\section*{Casimir energy and pressure of plasma-model metals to second order in the penetration depth}

\subsection*{Statement}

Two parallel half-spaces of the same metal face each other across a vacuum gap of width $a$ at zero temperature. The metal is non-magnetic and has the local plasma-model permittivity, written at imaginary frequency $\omega=i\xi$ as
\begin{equation}
\varepsilon(i\xi)=1+\frac{\omega_p^2}{\xi^2},\qquad \delta=\frac{c}{\omega_p},\qquad \eta=\frac{\delta}{a}.
\end{equation}
Here $\delta$ is the depth over which the field amplitude falls by a factor $e$ at normal incidence in the limit $\omega/\omega_p\to0$. The energy per area $E$ is zero at infinite separation, and the pressure is $P=-dE/da$ at fixed $\delta$, so a negative $P$ means attraction. For ideal mirrors
\begin{equation}
E_0(a)=-\frac{\pi^2\hbar c}{720\,a^3},\qquad P_0(a)=-\frac{\pi^2\hbar c}{240\,a^4}.
\end{equation}
For $\eta\to0$ the plasma-model metal has
\begin{equation}
\frac{E}{E_0}=1-4\eta+\frac{72}{5}\eta^2+O(\eta^3),\qquad
\frac{P}{P_0}=1-\frac{16}{3}\eta+24\eta^2+O(\eta^3).
\label{eq:general}
\end{equation}

The same coefficients follow from a model with two ideal gaps. A fraction $7/27$ of the plate area has gap $a$, and the remaining $20/27$ has gap $a+\tfrac95\delta$. Each part carries the ideal-mirror energy per area of its own gap, and the model assigns no energy to the step between them. Its closed-form solution is
\begin{equation}
\frac{E_{\rm m}}{E_0}=\frac{7}{27}+\frac{20}{27}\Bigl(1+\frac{9\eta}{5}\Bigr)^{-3},\qquad
\frac{P_{\rm m}}{P_0}=\frac{7}{27}+\frac{20}{27}\Bigl(1+\frac{9\eta}{5}\Bigr)^{-4}.
\label{eq:model}
\end{equation}

\subsection*{Solution of the two-gap model}

The energy in (\ref{eq:model}) is the area-weighted sum of $E_0(a)$ and $E_0(a+\tfrac95\delta)$, divided by $E_0(a)$. Differentiation with respect to $a$ at fixed $\delta$ turns each inverse cube into an inverse fourth power and gives the pressure.

Put $u=9\eta/5$. The binomial series are
\begin{equation}
(1+u)^{-3}=1-3u+6u^2+O(u^3),\qquad (1+u)^{-4}=1-4u+10u^2+O(u^3).
\end{equation}
The energy coefficients are therefore
\begin{equation}
-3\cdot\frac95\cdot\frac{20}{27}=-4,\qquad 6\cdot\frac{81}{25}\cdot\frac{20}{27}=\frac{72}{5},
\end{equation}
and the pressure coefficients are
\begin{equation}
-4\cdot\frac95\cdot\frac{20}{27}=-\frac{16}{3},\qquad 10\cdot\frac{81}{25}\cdot\frac{20}{27}=24 .
\end{equation}
These are the coefficients of (\ref{eq:general}).

The model also gives its own truncation error in closed form. Multiplying out the polynomials yields
\begin{align}
1-4\eta+\frac{72}{5}\eta^2-\frac{E_{\rm m}}{E_0}&=\frac{20}{27}\,\frac{u^3(10+15u+6u^2)}{(1+u)^3},\\
1-\frac{16}{3}\eta+24\eta^2-\frac{P_{\rm m}}{P_0}&=\frac{20}{27}\,\frac{u^3(20+45u+36u^2+10u^3)}{(1+u)^4}.
\end{align}
Both right-hand sides are positive for $\eta>0$. The second-order polynomials thus lie above the model's closed forms.

\paragraph{Why two gaps are needed.}
Consider ideal gaps $a+2s_j\delta$ with non-negative area fractions $f_j$ and constants $s_j$. Their energy ratio is
\begin{equation}
\sum_j f_j(1+2s_j\eta)^{-3}=\sum_j f_j-6\eta\sum_j f_js_j+24\eta^2\sum_j f_js_j^2+O(\eta^3).
\end{equation}
Agreement with (\ref{eq:general}) requires
\begin{equation}
\sum_j f_j=1,\qquad \sum_j f_js_j=\frac23,\qquad \sum_j f_js_j^2=\frac35 .
\label{eq:moments}
\end{equation}
A single gap would need $s=2/3$ and $s^2=3/5$ together, which is impossible because $(2/3)^2=4/9$. Two gaps suffice. If one of them is left at $a$, the other obeys $fs=2/3$ and $fs^2=3/5$. Division gives $s=9/10$, hence $f=20/27$ and a displacement $2s\delta=\tfrac95\delta$.

\subsection*{Numbers for a model metal}

Take a model metal with an assumed penetration depth $\delta=$ 15 nm, which corresponds to $\hbar\omega_p=$ 13.2 eV. At $a=$ 300 nm the ratio $\eta$ is 0.0500. The energies and pressures are as follows.

\begin{center}
\begin{tabular}{lcc}
 & $E$ (J/m$^2$) & $P$ (Pa)\\ \hline
Ideal mirrors & −1.605 × 10⁻⁸ & −0.1605\\
Second order, (\ref{eq:general}) & −1.342 × 10⁻⁸ & −0.1273\\
Two-gap model, (\ref{eq:model}) & −1.334 × 10⁻⁸ & −0.1258\\
Full plasma-model integral & −1.334 × 10⁻⁸ & −0.1258
\end{tabular}
\end{center}

The last row is the numerical value of the integrals (\ref{eq:scaled}) and (\ref{eq:pressure}) below, without expansion in $\eta$. In the two-gap model the finite penetration depth lowers the magnitude of the energy by 16.9 percent and that of the pressure by 21.6 percent.

The energy ratios $E/E_0$ at three gaps, with the same $\delta$, are:

\begin{center}
\begin{tabular}{ccccc}
$a$ (nm) & $\eta$ & Second order & Two-gap model & Full integral\\ \hline
300 & 0.0500 & 0.836000 & 0.831247 & 0.831154\\
1500 & 0.0100 & 0.961440 & 0.961398 & 0.961397\\
3000 & 0.00500 & 0.980360 & 0.980355 & 0.980355
\end{tabular}
\end{center}

In each row the two-gap model is closer to the full integral than the second-order polynomial is. At the smallest gap the same holds for the pressure.

The full integral also yields the quadratic coefficient directly. Define
\begin{equation}
C(\eta)=\frac{E/E_0-1+4\eta}{\eta^2}.
\end{equation}
By (\ref{eq:general}), $C(\eta)$ tends to $72/5$ as $\eta\to0$. The last two rows have values of $\eta$ in the ratio 2 to 1, so $2C(\eta/2)-C(\eta)$ removes an error linear in $\eta$. The result is 14.39, to be compared with $72/5=$ 14.40.

The limit $C(\eta)\to72/5$ is plotted with the full integral at the three tabulated gaps, for $\delta=$ 15 nm, and with $E_{\rm m}/E_0$ or the second-order polynomial put in place of $E/E_0$ in the definition of $C$. The polynomial gives a horizontal line, while the values of the full integral fall below it as $\eta$ grows and stay close to the two-gap curve.

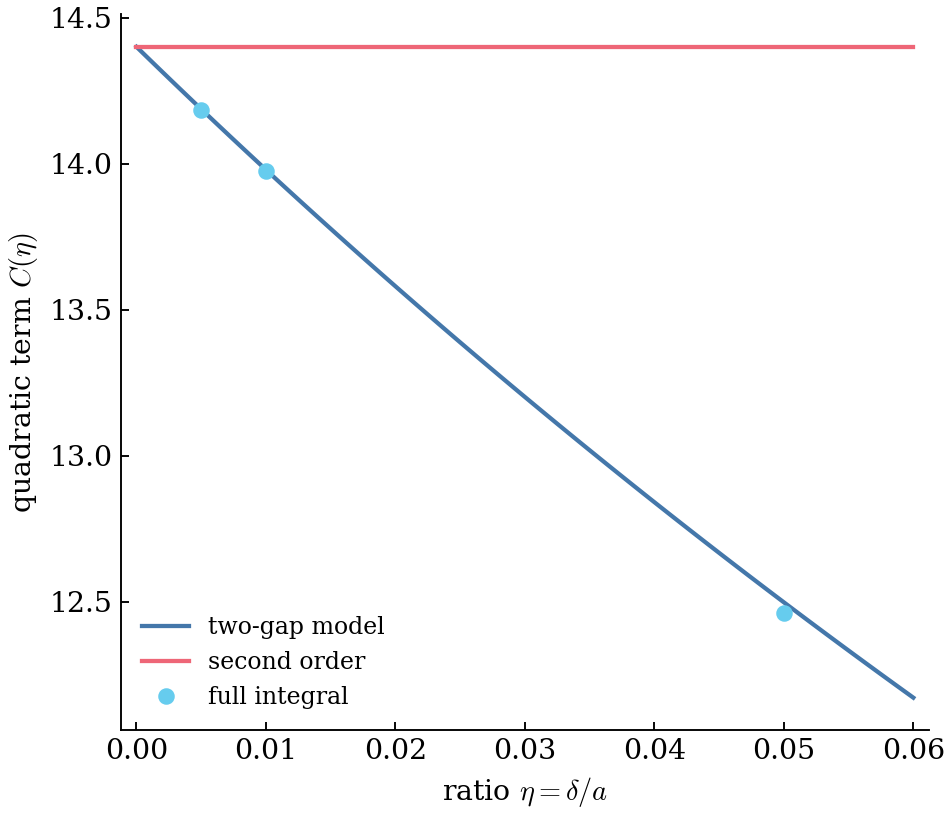

\subsection*{Proof of the general statement}

\paragraph{The integral.}
Let $k$ be the wave number parallel to the plates, and put
\begin{equation}
q=\sqrt{k^2+\xi^2/c^2},\qquad K=\sqrt{k^2+\varepsilon\xi^2/c^2}=\sqrt{q^2+1/\delta^2}.
\end{equation}
The zero-temperature Lifshitz formula for two equal, local, isotropic, non-magnetic half-spaces is
\begin{equation}
E=\frac{\hbar}{4\pi^2}\int_0^\infty k\,dk\int_0^\infty d\xi\sum_{p={\rm TE,TM}}\ln\bigl(1-r_p^2e^{-2qa}\bigr),
\end{equation}
with the reflection amplitudes
\begin{equation}
r_{\rm TE}=\frac{q-K}{q+K},\qquad r_{\rm TM}=\frac{\varepsilon q-K}{\varepsilon q+K}.
\end{equation}
Set $\xi=cqt$ with $0\le t\le1$. Then $k\,dk\,d\xi=c\,q^2\,dq\,dt$. With $y=qa$ and $r_p^2=e^{-2g_p}$ the energy becomes
\begin{equation}
E=\frac{\hbar c}{4\pi^2a^3}\int_0^1dt\int_0^\infty dy\,y^2\sum_p\ln\bigl(1-e^{-2(y+g_p)}\bigr).
\label{eq:scaled}
\end{equation}
Differentiating the integrand with respect to $a$ at fixed $q$ gives
\begin{equation}
P=-\frac{\hbar c}{4\pi^2a^4}\int_0^1dt\int_0^\infty dy\,y^3\sum_p\frac{2}{e^{2(y+g_p)}-1}.
\label{eq:pressure}
\end{equation}

\paragraph{The reflection exponents.}
Let $x=q\delta=\eta y$. For TE waves $q/K=x/\sqrt{1+x^2}=\tanh(\operatorname{arsinh}x)$, so $r_{\rm TE}=-e^{-2\operatorname{arsinh}x}$. For TM waves $\varepsilon=1+1/(x^2t^2)$, and $r_{\rm TM}=(1-v)/(1+v)$ with
\begin{equation}
v=\frac{K}{\varepsilon q}=\frac{x\,t^2\sqrt{1+x^2}}{1+x^2t^2}.
\end{equation}
Hence
\begin{equation}
g_{\rm TE}=2\operatorname{arsinh}x=2x+O(x^3),\qquad
g_{\rm TM}=2\operatorname{artanh}v=2t^2x+O(x^3).
\end{equation}
Both functions are odd in $x$, so neither has a quadratic term. They share the form $g_p=2s_px+O(x^3)$ with $s_{\rm TE}=1$ and $s_{\rm TM}=t^2$.

\paragraph{The remainder.}
For $0\le x\le1$ and $0\le t\le1$ one has $v\le x/\sqrt{1+x^2}\le1/\sqrt2$. The exponents are therefore smooth on this closed region, and a constant $B$ exists with $|g_p-2s_px|\le Bx^3$. The derivative of $\ln(1-e^{-2w})$ is $2/(e^{2w}-1)$, which decreases with $w$. Since $g_p\ge0$ and $2s_px\ge0$, replacing $g_p$ by $2s_px$ changes the integral over $x\le1$, for each polarization, by at most
\begin{equation}
B\eta^3\int_0^\infty\frac{2y^5}{e^{2y}-1}\,dy ,
\end{equation}
which is of order $\eta^3$. The region $x>1$ means $y>1/\eta$. Both integrands there are bounded in magnitude by $-y^2\ln(1-e^{-2y})$, whose integral over that region vanishes faster than any power of $\eta$.

For the pressure, the derivative of $2/(e^{2w}-1)$ is $-1/\sinh^2w$. The corresponding bound is $B\eta^3\int_0^\infty y^6/\sinh^2y\,dy$, which is also finite, and the region $x>1$ is treated in the same way.

\paragraph{Displaced ideal mirrors.}
With $g_p=2s_p\eta y$ the exponent in (\ref{eq:scaled}) is $-2y(1+2s_p\eta)$. This is the exponent of ideal mirrors at the gap $a+2s_p\delta$. Expansion of the logarithm gives
\begin{equation}
\int_0^\infty y^2\ln(1-e^{-2y})\,dy=-\sum_{n=1}^\infty\frac1n\,\frac{2}{(2n)^3}=-\frac{\zeta(4)}{4}=-\frac{\pi^4}{360}.
\end{equation}
Two polarizations with $s_p=0$ reproduce $E_0$. For the metal, rescaling $y$ gives
\begin{equation}
\frac{E}{E_0}=\frac12\int_0^1dt\,\Bigl[(1+2\eta)^{-3}+(1+2\eta t^2)^{-3}\Bigr]+O(\eta^3).
\end{equation}
To this order each mirror plane recedes by $\delta$ for TE waves and by $t^2\delta$ for TM waves. The two brackets, averaged over $t$, are
\begin{equation}
\text{TE: }\;1-6\eta+24\eta^2,\qquad \text{TM: }\;1-2\eta+\frac{24}{5}\eta^2 ,
\end{equation}
up to $O(\eta^3)$. Their mean is the energy in (\ref{eq:general}).

The same replacement in (\ref{eq:pressure}) gives inverse fourth powers. The mean displacement parameters are $\langle s\rangle=\tfrac12(1+\tfrac13)=\tfrac23$ and $\langle s^2\rangle=\tfrac12(1+\tfrac15)=\tfrac35$. Hence
\begin{equation}
\frac{P}{P_0}=1-8\eta\langle s\rangle+40\eta^2\langle s^2\rangle+O(\eta^3)=1-\frac{16}{3}\eta+24\eta^2+O(\eta^3).
\end{equation}

\paragraph{Comparison with the model.}
To this order the metal has one mirror displacement for TE waves and a continuous range of them, set by $t$, for TM waves. Through second order the energy and the pressure depend on these displacements through $\langle s\rangle$ and $\langle s^2\rangle$. The two-gap model has the same two moments by (\ref{eq:moments}), and this is why its coefficients coincide with those of the metal.